Mean spectra for the model line edge are plotted: exponentially correlated roughness, microscope rows every 2 nm, and an independent 1 nm rms detection error in each row. These are formula curves for a long edge, not a measured scan. I added a three-row running average to see what it does to the noise. The dashed curve falls out of the frame, then comes back.

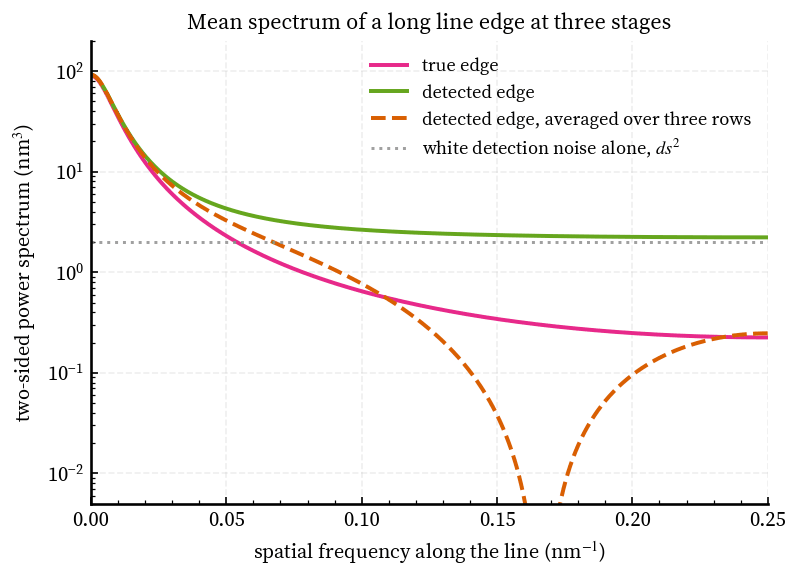

Why would smoothing let the shortest ripples back in? Follow one error: a single row detected 1 nm too far out. After averaging, it is a bump three rows wide and 1/3 nm high.

For a ripple three rows long, those three pieces sit 120° apart in phase and cancel. So the inverse of the frequency at the middle of the gap should be three row spacings. Read off the axis, it is.

At the right-hand edge the ripple flips sign from row to row. The pieces now add as

$$\tfrac13-\tfrac13+\tfrac13=\tfrac13,$$

so the power should drop to 1/9. Green ends near 2.2 nm³, and $2.2/9\approx0.24$ nm³. The dashed curve ends there, within my reading of the log scale.

But magenta ends there too. Has the averaging recovered the true edge at this frequency? Same sum, split by origin: the real roughness is also cut to 1/9, from about 0.22 to 0.02 nm³. The other 0.22 nm³ is detection error. The two curves agree in height, yet about nine tenths of the dashed one is noise, the same share as in green before smoothing.

That also rules out the dashed tail as a noise gauge. My one error started with a squared size of 1 nm² and now carries $3\times(1/3)^2=1/3$ nm², while the right-hand edge shows only 1/9 of its original power. A flat floor read there would miss two thirds of the noise that survived. Take the noise estimate from the unsmoothed rows.